The screened hydrogenic function of Be²⁺ and its critical charge

Problem

Two electrons move in the field of a point nucleus of charge Ze that is fixed at the origin. The motion is nonrelativistic and the forces are Coulomb forces. Lengths are measured in units of the Bohr radius a₀ = 4πε₀ħ²/(mₑe²), so that the electron–nucleus distances r₁ and r₂ and the electron–electron distance u are pure numbers. With the hartree Eₕ = e²/(4πε₀a₀), the Hamiltonian is

H = Eₕ [ −½∇₁² − ½∇₂² − Z/r₁ − Z/r₂ + 1/u ].  (1)

The charge number Z is treated as a continuous positive parameter. As a trial function for the ground state take

ψ = exp(−ζs),  s = r₁ + r₂,  ζ > 0.  (2)

This is a product of two hydrogenic 1s functions with decay length a₀/ζ. It is symmetric in the two electrons and is multiplied by the antisymmetric singlet spin function, on which H does not act.

The data are as follows. For Be²⁺, Z = 4, and the lowest eigenvalue of (1) is given as the reference value E_ref = −13.65557 Eₕ. The critical charge Z_c is defined as the infimum of the charges for which (1) has an eigenvalue below the threshold for removing one electron, and it is given as Z_c = 0.9110. Both reference values refer to the Hamiltonian (1). The units are Eₕ = 27.2114 eV and a₀ = 0.052918 nm.

(a) Derive the mean energy E(ζ) of the function (2), using the Hylleraas coordinates s, t = r₁ − r₂ and u.

(b) Minimise E(ζ), and find the ratio of potential to kinetic energy at the minimum.

(c) Evaluate the energy and the ionisation energy of Be²⁺. Compare them with the reference and with the unscreened choice ζ = Z.

(d) Find the charges for which the trial function proves that the second electron is bound. Relate the result to Z_c and apply it to H⁻.

(e) Show that the function (2) is not an eigenfunction for any ζ, and compare its slopes at the Coulomb singularities with the cusp conditions.

Solution

(a) The mean energy

All the integrands that we need depend on the three distances r₁, r₂ and u and not on the orientation of the triangle that they form. Let θ be the angle between the position vectors of the two electrons. Integration over the direction of electron 1 gives 4π, and integration over the azimuth of electron 2 about that direction gives 2π. The volume element is then

dτ = 8π² r₁² r₂² sin θ dr₁ dr₂ dθ.

At fixed r₁ and r₂ the law of cosines, u² = r₁² + r₂² − 2r₁r₂ cos θ, gives u du = r₁r₂ sin θ dθ, so that dτ = 8π² r₁r₂u dr₁ dr₂ du. The change to s and t has r₁r₂ = (s² − t²)/4 and dr₁ dr₂ = ½ ds dt. The triangle inequality |r₁ − r₂| ≤ u ≤ r₁ + r₂ fixes the limits:

dτ = π² u (s² − t²) ds du dt,  −u ≤ t ≤ u,  0 ≤ u ≤ s < ∞.  (3)

In this convention t takes both signs. Since ψ depends on s alone, the integrals over t and u are integrals of polynomials. The remaining integral over s follows from

∫₀^∞ sⁿ exp(−2ζs) ds = n!/(2ζ)ⁿ⁺¹.  (4)

For the norm, the integral of s² − t² over t is 2s²u − 2u³/3. Multiplying by u and integrating from 0 to s gives (2/3 − 2/15)s⁵ = 8s⁵/15. Hence

N = ∫ψ² dτ = π² (8/15) 5!/(2ζ)⁶ = π²/ζ⁶.  (5)

This agrees with the square of the one-electron integral ∫exp(−2ζr) d³r = π/ζ³, which checks the constant in (3). We write ⟨f⟩ = (1/N) ∫f ψ² dτ for the mean of a function f.

For the attraction to the nucleus we use 1/r₁ + 1/r₂ = 4s/(s² − t²). The denominator cancels against the volume element and leaves the polynomial 4su. Its integral over t is 8su², and the integral of that over u is 8s⁴/3. Therefore

⟨1/r₁ + 1/r₂⟩ = (π²/N) (8/3) 4!/(2ζ)⁵ = 2ζ.  (6)

For the repulsion, 1/u cancels the factor u in (3). The integral of 2s²u − 2u³/3 from 0 to s is (1 − 1/6)s⁴ = 5s⁴/6, and

⟨1/u⟩ = (π²/N) (5/6) 4!/(2ζ)⁵ = 5ζ/8.  (7)

The kinetic energy can be integrated by parts, because ψ is continuous, has a bounded gradient and decays exponentially. The gradient of r₁ is a unit vector, so |∇₁ψ|² = ζ²ψ², and the same holds for electron 2. Thus

T = (Eₕ/2N) ∫( |∇₁ψ|² + |∇₂ψ|² ) dτ = ζ² Eₕ.  (8)

The attraction contributes V_ne = −2Zζ Eₕ and the repulsion V_ee = (5ζ/8) Eₕ. The sum of the three terms is

E(ζ) = ( ζ² − 2Zζ + 5ζ/8 ) Eₕ.  (9)

(b) The optimal exponent

Completing the square in (9) gives

E(ζ) = [ (ζ − Z + 5/16)² − (Z − 5/16)² ] Eₕ.  (10)

The exponent has to be positive for ψ to be normalisable. For Z > 5/16 the minimum lies in the allowed range, at

ζ₀ = Z − 5/16,  E_var = E(ζ₀) = −(Z − 5/16)² Eₕ.  (11)

For Z ≤ 5/16, equation (9) is positive for every ζ > 0 and tends to zero as ζ → 0, so there is no minimum and (11) does not apply.

The origin of the number 5/16 is seen by dividing (7) by (6). For every ζ, the mean of 1/u is 5/16 times the mean of 1/r₁ + 1/r₂. Within the family (2), the repulsion therefore has the same effect on the energy as a reduction of the nuclear charge number by 5/16. This screening constant is independent of Z.

At the minimum the kinetic energy is T = ζ₀² Eₕ, and the potential energy is

V = V_ne + V_ee = −2(Z − 5/16)ζ₀ Eₕ = −2ζ₀² Eₕ.

The ratio is V/T = −2, the value that the virial theorem requires of a bound eigenstate with Coulomb forces.

The unscreened choice ζ = Z gives E(Z) = (−Z² + 5Z/8) Eₕ. By (10) this lies above E_var by (5/16)² Eₕ = 2.657 eV, whatever the charge in the range Z > 5/16.

(c) Numbers for Be²⁺

With Z = 4 the optimal exponent is ζ₀ = 3.6875, and the decay length of each orbital is a₀/ζ₀ = 0.01435 nm. The three contributions to the energy are

T = ζ₀² Eₕ = 13.59766 Eₕ,

V_ne = −2Zζ₀ Eₕ = -29.50000 Eₕ,

V_ee = (5ζ₀/8) Eₕ = 2.30469 Eₕ.

Their sum, formed before rounding, is

E_var = -13.59766 Eₕ = -370.01 eV.

By the Rayleigh–Ritz principle the mean energy of a trial function cannot lie below the lowest eigenvalue. In agreement with this, the difference from E_ref = -371.59 eV is positive:

ΔE = E_var − E_ref = 0.05791 Eₕ = 1.58 eV.

It amounts to 0.424 % of |E_ref|. The unscreened function gives E(Z) = -13.50000 Eₕ, which is too high by 0.15557 Eₕ = 4.23 eV. Optimising the exponent removes 62.8 % of that error.

The threshold for ionisation is the energy of a one-electron ion in its 1s state together with a free electron at rest far away:

E_thr = −(Z²/2) Eₕ.  (12)

For Be³⁺ plus an electron this is -8 Eₕ. The ionisation energy is I = E_thr − E, and the three ground-state energies give

unscreened function: I = 5.50000 Eₕ = 149.66 eV,

screened function: I_var = 5.59766 Eₕ = 152.32 eV,

reference: I_ref = 5.65557 Eₕ = 153.90 eV.

Equation (12) is an eigenvalue of the one-electron problem and contains no variational error. The upper bound on the energy thus becomes a lower bound on the ionisation energy, and I_var falls short of I_ref by the same ΔE. Since I_ref is smaller than |E_ref|, the relative error is larger, 1.02 %.

(d) The critical charge

By the Hunziker–van Winter–Zhislin theorem, the essential spectrum of (1), which contains the states with a free electron, begins at E_thr. If a trial function has a mean energy below E_thr, the bottom of the spectrum lies below E_thr as well and is a discrete eigenvalue. A positive I_var is therefore a sufficient condition for a bound state.

For Z ≤ 5/16 the mean energy is positive and the condition cannot be met. For Z > 5/16, equations (11) and (12) give

I_var = [ (Z − 5/16)² − Z²/2 ] Eₕ = ½ (Z − Z₊)(Z − Z₋) Eₕ,  Z± = 5(2 ± √2)/16.  (13)

The smaller root, Z₋ = 0.183, lies below 5/16. It corresponds to a negative exponent and is discarded. In the allowed range the factor Z − Z₋ is positive, so I_var has the sign of Z − Z₊. Equivalently, the condition is Z − 5/16 > Z/√2. The screened function lies below the threshold if and only if

Z > Z₊ = 5/[16(1 − 1/√2)] = 1.067.  (14)

For the unscreened function the same steps give I = ½Z(Z − 5/4) Eₕ, which is positive for Z > 5/4. Screening thus lowers the charge above which binding is proved from 5/4 to Z₊.

Every Z > Z₊ has a bound state, so the definition of the critical charge implies

Z_c ≤ Z₊.  (15)

The given value Z_c = 0.9110 satisfies this bound, and Z₊ exceeds it by 0.156.

To decide what happens between Z_c and Z₊, scale all distances by the charge: ρ₁ = Zr₁, ρ₂ = Zr₂ and ρ₁₂ = Zu. With the derivatives now taken in the scaled coordinates, (1) becomes

H/(Z²Eₕ) = −½∇₁² − ½∇₂² − 1/ρ₁ − 1/ρ₂ + 1/(Zρ₁₂).  (16)

The threshold of this operator is −½ for every Z. The charge appears in the last term alone, and that term is positive and decreases as Z grows. A function of the scaled coordinates whose mean energy is below −½ at one charge therefore stays below −½ at every larger charge. It follows that (1) has a bound state for every Z > Z_c.

The ion H⁻ has Z = 1, which lies between Z_c and Z₊. Equation (11) gives ζ₀ = 0.6875 and

E_var = -0.47266 Eₕ.

This is above the threshold −½ Eₕ by 0.02734 Eₕ = 0.744 eV. No exponent in (2) brings the mean energy of H⁻ below that of a hydrogen atom and a free electron. The Hamiltonian nevertheless binds H⁻, because its charge exceeds the given Z_c. The missing binding is an error of the trial function.

Screening moves the zero of the ionisation energy from Z = 5/4 down to Z₊ = 1.067, but not as far as Z_c = 0.9110, as the plot of I = E_thr − E against Z for the unscreened and the screened function shows. Each function proves binding only where its curve lies above the line I = 0. Between Z_c and Z₊, a range that includes H⁻ at Z = 1, both curves lie below that line although a bound state exists.

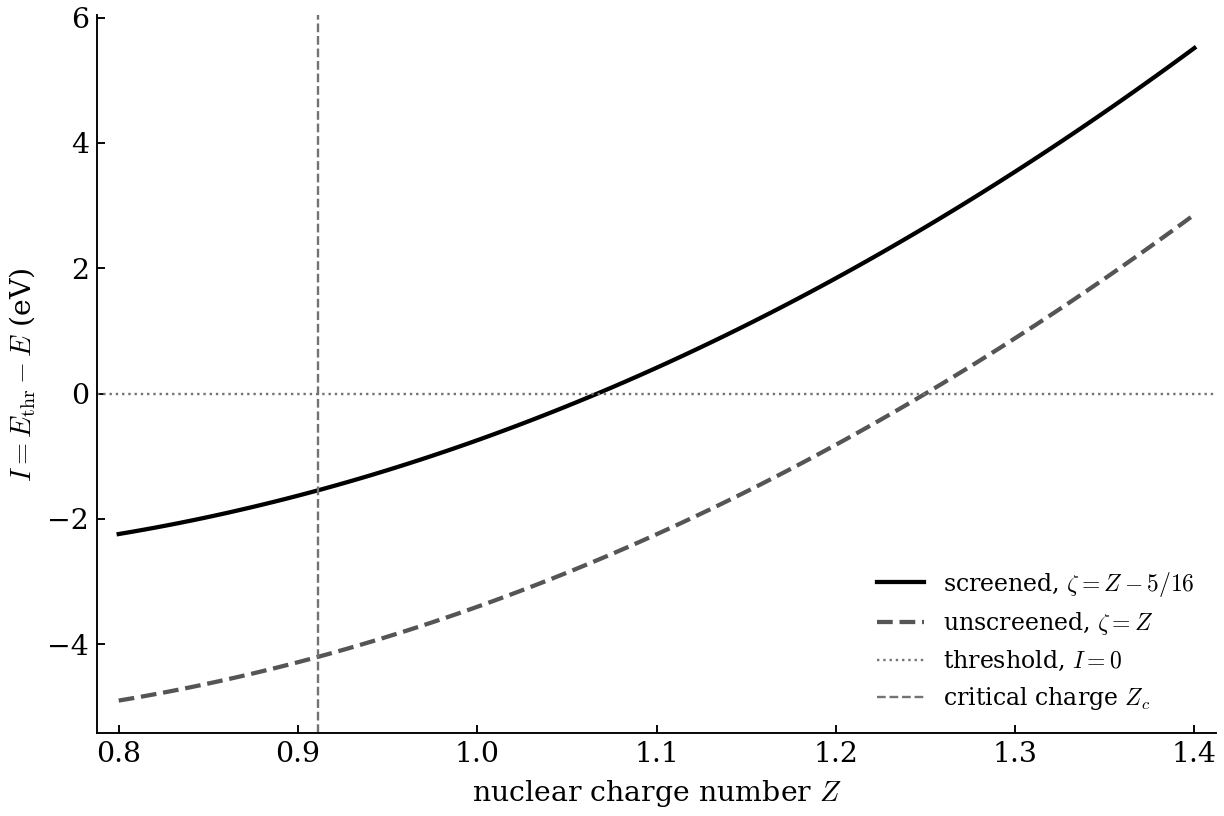

(e) Local energy and cusps

The local energy of a function φ is E_L = Hφ/φ. For an eigenfunction it is a constant. To treat both kinds of Coulomb singularity together, consider

φ = exp(f),  f = −ζs + bu,

which reduces to (2) for b = 0. Since u ≤ s, it is normalisable when ζ > 0 and b < ζ.

Let n₁ and n₂ be the unit vectors from the nucleus to the electrons, and n the unit vector from electron 2 to electron 1. Then ∇₁f = −ζn₁ + bn and ∇₂f = −ζn₂ − bn. In three dimensions the Laplacian of a distance r is 2/r, so ∇₁²f = −2ζ/r₁ + 2b/u, and likewise for electron 2. Using ∇²φ/φ = ∇²f + |∇f|² for each electron, we find

E_L/Eₕ = −ζ² − b² + ζb (n₁ − n₂)·n + (ζ − Z)(1/r₁ + 1/r₂) + (1 − 2b)/u.  (17)

The term with the unit vectors is bounded. Each of r₁, r₂ and u can vanish while the other two stay finite, so the singular terms cannot cancel one another. The local energy is therefore bounded if and only if ζ = Z and b = ½. These are Kato's cusp conditions for this function: the logarithmic slope, averaged over directions, must be −Z/a₀ where an electron meets the nucleus and +1/(2a₀) where the two electrons of the singlet meet.

For the trial function (2), with b = 0, equation (17) reduces to

E_L = [ −ζ² + (ζ − Z)(1/r₁ + 1/r₂) + 1/u ] Eₕ.  (18)

Averaging with (6) and (7) gives [−ζ² + 2ζ(ζ − Z) + 5ζ/8] Eₕ. This reproduces (9) without the integration by parts used in (8).

For Be²⁺ the optimised function has the slope −3.6875/a₀ at the nucleus instead of −4/a₀, a magnitude too small by 7.81 %. Setting ζ = Z would restore the nuclear cusp at the cost of the 2.657 eV found in (b). At u = 0 the slope is zero for every ζ, and the term Eₕ/u in (18) remains uncancelled. The function (2) is therefore not an eigenfunction for any exponent. A trial function whose mean energy equals the lowest eigenvalue must be an eigenfunction, so the variational inequality is strict. For Be²⁺ the smallest excess that the family (2) can reach is ΔE = 1.58 eV.